In an insulator, the density matrix $\rho(Ra,0)$ measures the electronic coherence between two points $R$ cells of length $a$ apart. Here the points are well centres in a one-dimensional model chain with delta-function barriers and a filled lowest band. Each cell $n$ contributes a product of two values of the Wannier function $w$, the real, symmetric orbital centred on one well. Panel (a) shows how the cells divide the sum at $R=20$. What would it look like at the distance where the two end cells supply only half?

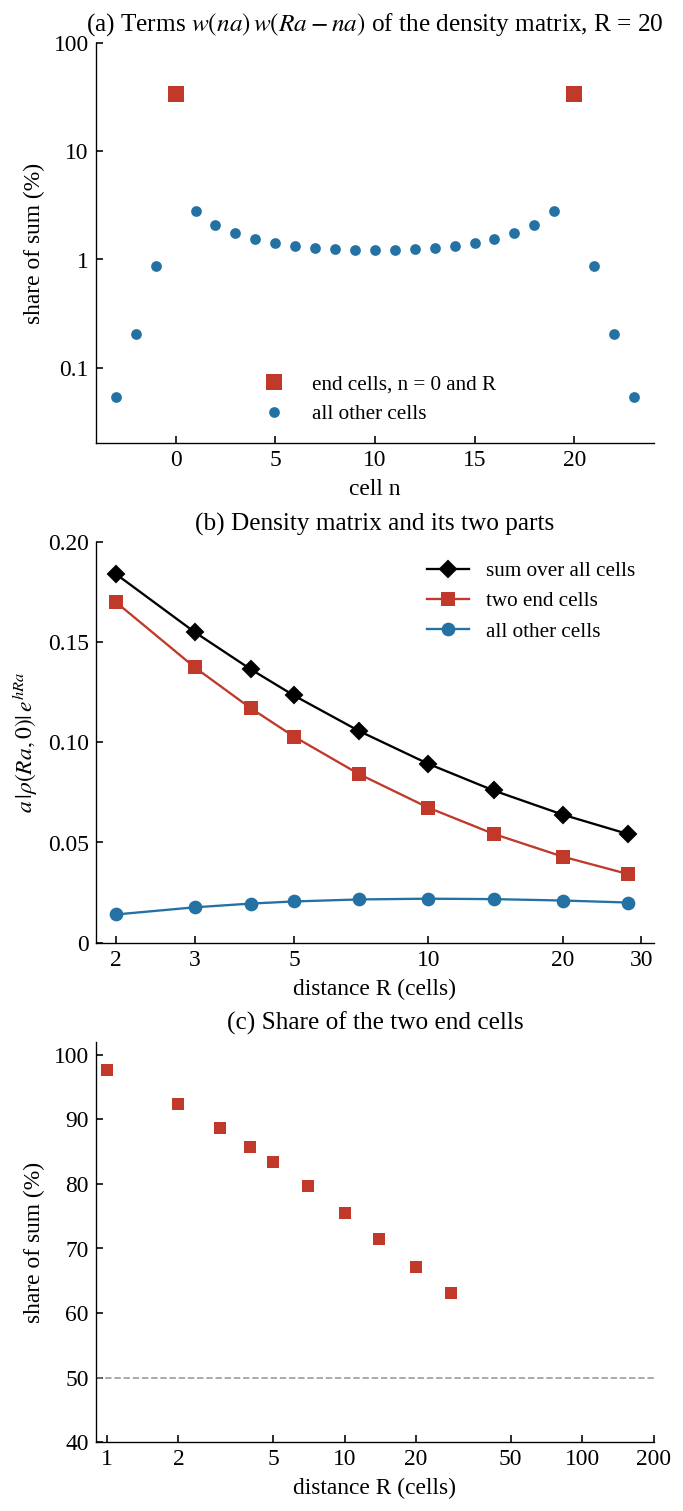

Panel (c) lets us find that distance. Read how many percentage points the share loses between $R=10$ and $R=20$; the step from 14 to 28 costs practically the same. The last square stands about 13 points above the dashed line. Dividing 13 by the loss you read gives about 1.6 further doublings, so the crossing lies near $28\times2^{1.6}\approx85$ cells. At long distance the share falls as $R^{-1/4}$, so the loss per doubling must eventually shrink, which moves the crossing slightly outward.

**Prediction:** the end cells drop to half of the sum between 80 and 100 cells. Redrawn for $R=85$, panel (a) keeps its two red squares, each lowered only to about 25%. The blue basin between them becomes much wider and deeper. Its 84 cells share a little under half of the sum, on average just under 0.6% each. Since the basin is higher near its ends, its floor must lie below that average; compare this with the floor drawn now.

The basin gains by number. Between the ends, the exponential parts of the two tails multiply to the same $e^{-hRa}$ in every cell, where $h$ is the decay rate, so only slowly varying factors distinguish one cell from another.

With $ha=0.547$, that common exponential is below $10^{-20}$ at $R=85$. Wherever the coherence in this chain is still appreciable, the two end cells supply most of it.